Dear colleague,

A silicon layer that can slide on the glass beneath it takes over part of the misfit strain of the SiGe film grown on it. For a flat bilayer of equal moduli and a constant dislocation line energy, the film thickness h_f in the ordinary criterion for misfit dislocations is then replaced by an effective thickness h_eff, with 1/h_eff = 1/h_f + 1/h_s, where h_s is the thickness of the silicon. If h_s is below the ordinary critical thickness, a film of any thickness stays coherent. You can reach this result by minimising the energy of a dislocation array or, independently, by balancing the forces on a single dislocation line.

THE MODEL AND ITS CONVENTIONS

I take z along [0 0 1], x along [1 1 0] and y along [−1 1 0]. The film occupies 0 < z < h_f and the silicon −h_s < z < 0, and the total thickness is H = h_f + h_s. The two layers form an island that is wide compared with H, with a free top surface and no in-plane force on its edges. I treat its interior, where each layer has a uniform mean strain. The glass is a Newtonian fluid, so its shear traction on the silicon is proportional to the sliding velocity and vanishes once the island is at rest. That state of rest is what I mean by free sliding. The bilayer is constrained to stay flat.

Both layers are stable, linearly elastic cubic crystals with the same elastic constants. Strains are small, tension is positive, and the strain of each layer is measured from its own stress-free lattice. With stress-free lattice parameters a_f and a_s, the misfit is f = (a_f − a_s)/a_s, which I take to be positive. The in-plane strains are equal-biaxial, ε_f in the film and ε_s in the silicon. A coherent interface contains no misfit dislocations, so the layers share one in-plane lattice parameter: a_f(1 + ε_f) = a_s(1 + ε_s). To first order in the strains,

ε_s − ε_f = f.   (1)

The dislocations of the model glide on {1 1 1} planes and have Burgers vectors of length b along ⟨1 1 0⟩, inclined to the interface. A representative one has its Burgers vector along [0 1 1] and glides on (1 1 −1), a plane that cuts the interface along y. In the axes x, y, z this vector is B = (b/2, b/2, b/√2). Its component in the interface and perpendicular to a misfit line along y is b_e = b/2. Every dislocation has an energy Γ per unit length, which I take to be a constant, independent of the layer thicknesses, of the position and direction of the line, and of other dislocations.

FIRST DERIVATION: THE MINIMUM OF THE ENERGY

An equal-biaxial strain ε has the same components in any pair of perpendicular in-plane axes, so its energy can be evaluated in the cube axes. With a normal strain ε_z, the energy per volume is

w = ½ C₁₁(2ε² + ε_z²) + C₁₂(ε² + 2εε_z).

Nothing restrains the thickness of a layer, so ε_z takes the value that minimises w, namely ε_z = −2C₁₂ε/C₁₁. Substitution gives

w = Mε²,   M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (2)

Here M is the biaxial modulus, and each of the two in-plane directions contributes ½Mε².

Now put two perpendicular sets of misfit dislocations into the interface, along x and along y, each with ρ lines per unit length. Choose their Burgers vectors so that every b_e relieves the misfit, while the screw components and the components along z alternate in sign and average to zero. Each line that you cross adds a relative displacement b_e between the layers. The mean strains therefore obey

ε_s − ε_f = g,   g = f − b_e ρ,

where g is the mismatch still carried elastically. For ρ = 0 this is (1).

Split the strain in each layer into its mean and a remainder of zero mean. The energy is quadratic in the strain, so the cross term integrates to zero and the two parts contribute separately. The energy of the remainder, together with that of the cores, is what I count as Γ per unit length of line. A unit area of interface holds a line length 2ρ, so the energy per area is

U = M(h_f ε_f² + h_s ε_s²) + 2Γρ.

Because the island slides freely, ε_s is a free variable. Insert ε_f = ε_s − g and complete the square:

h_f(ε_s − g)² + h_s ε_s² = H(ε_s − g h_f/H)² + g² h_f h_s/H.

The first term on the right vanishes at the minimum, where

ε_s = g h_f/H,   ε_f = −g h_s/H.   (3)

The thinner layer thus takes the larger share of the mismatch. The term that remains contains the thicknesses in the combination

h_eff = h_f h_s/(h_f + h_s),   or   1/h_eff = 1/h_f + 1/h_s.   (4)

The energy at a given dislocation density is then U(ρ) = M h_eff (f − b_e ρ)² + 2Γρ, and the coherent bilayer has

U(0) = M f² h_f h_s/(h_f + h_s) = M f² h_eff.   (5)

This is the energy that a film of thickness h_eff would have on an infinitely thick substrate. Subtracting it from U(ρ) leaves

U(ρ) − U(0) = 2ρ(Γ − M f b_e h_eff) + M h_eff b_e² ρ².   (6)

The density ρ cannot be negative. If the bracket in (6) is positive or zero, every array raises the energy and the coherent state is the minimum. If the bracket is negative, a sufficiently dilute array lowers the energy. The coherent state is therefore the equilibrium state for

h_eff ≤ h₀,   h₀ = Γ/(M f b_e).   (7)

As h_s → ∞, h_eff tends to h_f, so h₀ is the ordinary critical thickness of the same film on a thick substrate.

For h_eff > h₀, setting dU/dρ = 0 gives the equilibrium density

ρ = (f/b_e)(1 − h₀/h_eff).   (8)

The remaining mismatch is g = f h₀/h_eff, and (3) turns this into ε_f = −f h₀/h_f and ε_s = f h₀/h_s.

SECOND DERIVATION: THE FORCES ON ONE LINE

This route starts again from the coherence condition (1) and uses neither an array nor a minimisation. In a layer with in-plane strain ε, Hooke's law gives the normal stress σ_zz = 2C₁₂ε + C₁₁ε_z and the in-plane stress σ = (C₁₁ + C₁₂)ε + C₁₂ε_z. The free top surface makes σ_zz zero. Eliminating ε_z gives σ = Mε, with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁, so (1) becomes

σ_s − σ_f = M f.

Cut the island vertically and consider the piece on one side. Neither its top, nor its edge, nor the glass at rest exerts a horizontal force on it. The force across the cut must then vanish:

σ_f h_f + σ_s h_s = 0.

These two equations have the solution

σ_f = −M f h_s/H,   σ_s = M f h_f/H.   (9)

The layers carry equal and opposite forces per unit length of the cut,

σ_s h_s = −σ_f h_f = M f h_f h_s/H = M f h_eff.   (10)

The combination h_eff has now appeared as a force divided by M f. By Clapeyron's theorem for a linear elastic body, the stored energy is half the product of stress and strain, summed over the two in-plane directions. Per area this is σ_f ε_f h_f + σ_s ε_s h_s = σ_s h_s(ε_s − ε_f) = M f² h_eff, in agreement with (5).

Let one dislocation with Burgers vector B thread both layers in its glide plane. I direct the line from the bottom of the silicon to the top of the film and call its unit tangent t. By the Peach–Koehler formula, a stress tensor S exerts the force (S·B) × dl on a line element dl = (dx, dy, dz). Here S is diagonal, with entries σ(z), σ(z) and 0, where σ(z) is σ_f in the film and σ_s in the silicon. Hence S·B = σ(z)(b/2, b/2, 0), and the y component of the force is

dF_y = −σ(z) b_e dz.   (11)

It depends on the height that the element spans and is independent of its slope. Integrating over each layer and using (10), you find that the arm in the film is pulled towards +y and the arm in the silicon towards −y, each with the force

G = −σ_f b_e h_f = σ_s b_e h_s = M f b_e h_eff.   (12)

The line as a whole feels no net force along y, but its two arms are pulled apart. Reversing B exchanges the two directions and leaves the magnitude G unchanged.

A line of constant energy per length resists this pull as a string of tension Γ, which exerts the force Γ dt on an element whose tangent changes by dt. I exclude climb, so the lattice takes up the force normal to the glide plane. Within that plane both forces are perpendicular to the line, and wherever the line is not parallel to y their balance is equivalent to the balance of their y components:

Γ dt_y = σ(z) b_e dz.   (13)

The ends of the line slide freely along the traces of the glide plane in the two outer surfaces. These traces run along y, so t_y = 0 at both ends. Integrating (13) upwards from z = −h_s, and using (10) in the film, gives

t_y = (G/Γ)(1 + z/h_s) in the silicon,
t_y = (G/Γ)(1 − z/h_f) in the film.

The condition at the top is met, and t_y has its largest value, G/Γ, at the interface.

A component of a unit vector cannot exceed 1. For G < Γ there is a static, S-shaped line that crosses the interface at a finite angle and leaves no misfit segment in it. At G = Γ the tangent at the crossing lies along y, and a straight segment of any length can be inserted there. Such a segment stays in the interface: the Peach–Koehler force on it is σ(z) b_e per unit length along z, which points down in the compressed film and up in the stretched silicon.

For G > Γ no static shape exists. Each arm is pulled outwards by G and held back by the tension Γ of the segment between them, so the segment lengthens. For G < Γ the same balance makes an existing segment shrink. The interface therefore stays coherent for G ≤ Γ, which by (12) reads

h_eff ≤ Γ/(M f b_e) = h₀.

This is the criterion (7), obtained from forces.

WHAT THE CRITERION MEANS FOR YOUR LAYERS

The critical film thickness h_c is the value of h_f at which h_eff = h₀. From (4), 1/h_c = 1/h₀ − 1/h_s, so that

h_c = h₀ h_s/(h_s − h₀)   for h_s > h₀.   (14)

It exceeds h₀, tends to h₀ for thick silicon, and diverges as h_s falls to h₀. For h_s ≤ h₀ there is no critical thickness. The reason is that h_eff is smaller than h_s for every finite h_f, so (7) holds however thick you grow the film. The coherent energy then stays below M f² h_s, and the pull on each arm stays below M f b_e h_s.

For a numerical model I assign to both layers the compiled constants of silicon, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018), which give M = 180 GPa. I assume a misfit f = 0.8 percent, a Burgers vector of length b = 0.4 nm and a line energy Γ = 20 eV/nm. The numbers that follow belong to this model. Its ordinary critical thickness is h₀ = 11.1 nm. Silicon layers of 15, 20 and 50 nm give critical film thicknesses of 42.9, 25.0 and 14.3 nm.

A silicon layer of 8 nm is thinner than h₀. Under a film of 50 nm it gives h_eff = 6.90 nm, and the pull G = 12.4 eV/nm is less than Γ. The silicon is stretched by 0.690 percent and the film is compressed by 0.110 percent. The stored energy is 0.0795 J/m², against 0.577 J/m² for the same film held coherent on a thick substrate.

The film thickness h_f runs along the horizontal axis of the plot, which shows h_eff from (4) for these four silicon layers and for a thick substrate, where h_eff = h_f. Each curve for a finite layer levels off towards its own h_s, and the film stays coherent until the curve crosses h₀ = 11.1 nm, at h_f = h_c. You can see the crossing move to thicker films as the silicon gets thinner, while the curve for 8 nm never reaches h₀.

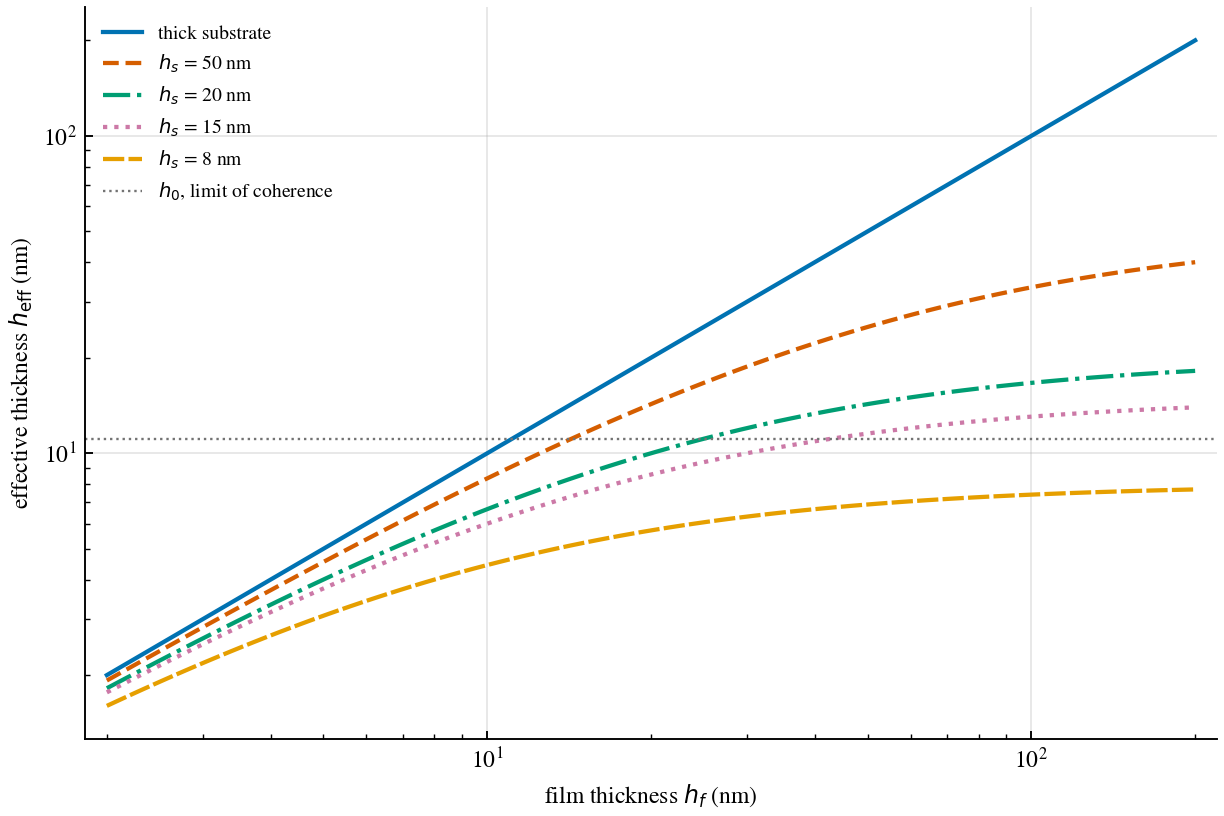

On 20 nm of silicon the same film is beyond its critical thickness, and (8) gives an equilibrium line spacing 1/ρ = 113 nm. If you follow the equilibrium strain of that silicon layer as the film thickens, it rises as f h_f/H up to h_f = h_c and then stays at f h₀/h_s = 0.445 percent.

WHAT EACH ROUTE ASSUMES

Both routes use small strains, equal elastic constants, a uniform equal-biaxial mean strain in each layer, free sliding, a flat bilayer and a constant Γ. Flatness is a premise separate from free sliding. The two forces in (10) act at the mid-planes of the layers, a distance H/2 apart, and form a couple of magnitude M f h_f h_s/2 per unit length. The constraint that keeps the island flat has to supply this couple. Since the curvature stays zero it does no work, and it enters neither U nor the horizontal force balance.

The energy route assumes that the bilayer can reach the lowest state within a family of uniform arrays with equal densities along x and y. It specifies no source of dislocations and no path for them, so its statement is about equilibrium. Free sliding enters as the freedom to minimise over ε_s. The independence of Γ from ρ makes (6) a quadratic and is what yields the density (8). This route never differentiates Γ with respect to a thickness. If you give it a line energy Γ(h_f, h_s), the condition for coherence is still M f b_e h_eff ≤ Γ(h_f, h_s). The further premise that Γ is independent of the thicknesses makes h₀ a single number, and so gives (14) and the condition h_s ≤ h₀ for a film of any thickness.

The force route assumes that an isolated dislocation already threads both layers. It glides without lattice friction, its ends slide without any cost for the surface steps they leave, and its own stress field is represented by the local tension Γ. Free sliding enters as the vanishing of the net force across a cut. The route gives the threshold and the motion by which a misfit segment forms, and since it contains a single line it gives no density. The two thresholds coincide because (6) and (12) give ½ dU/dρ = Γ − G at ρ = 0: the energy of adding a unit length of misfit line equals the net force resisting the advance of an arm.

Because (11) uses the local stress, the force route also tells you how much sliding is sufficient to keep the arm in the film from lengthening a misfit segment. Suppose the silicon has reached a fraction λ of its final strain, so that ε_s = λ f h_f/H, uniform and equal-biaxial around the line. Then (1) gives σ_f = M(ε_s − f), and the pull on the arm in the film is

G(λ) = M f b_e [λ h_eff + (1 − λ) h_f].

At λ = 0, before the glass has flowed, this is the pull on a thick substrate, whatever the value of h_s. For h_eff < h₀ < h_f, the arm in the film does not lengthen a misfit segment provided that

λ ≥ (h_f − h₀)/(h_f − h_eff).

For the model film of 50 nm on 8 nm of silicon, it is therefore enough that the silicon has reached 90.2 percent of its final strain by the time the dislocation is free to glide.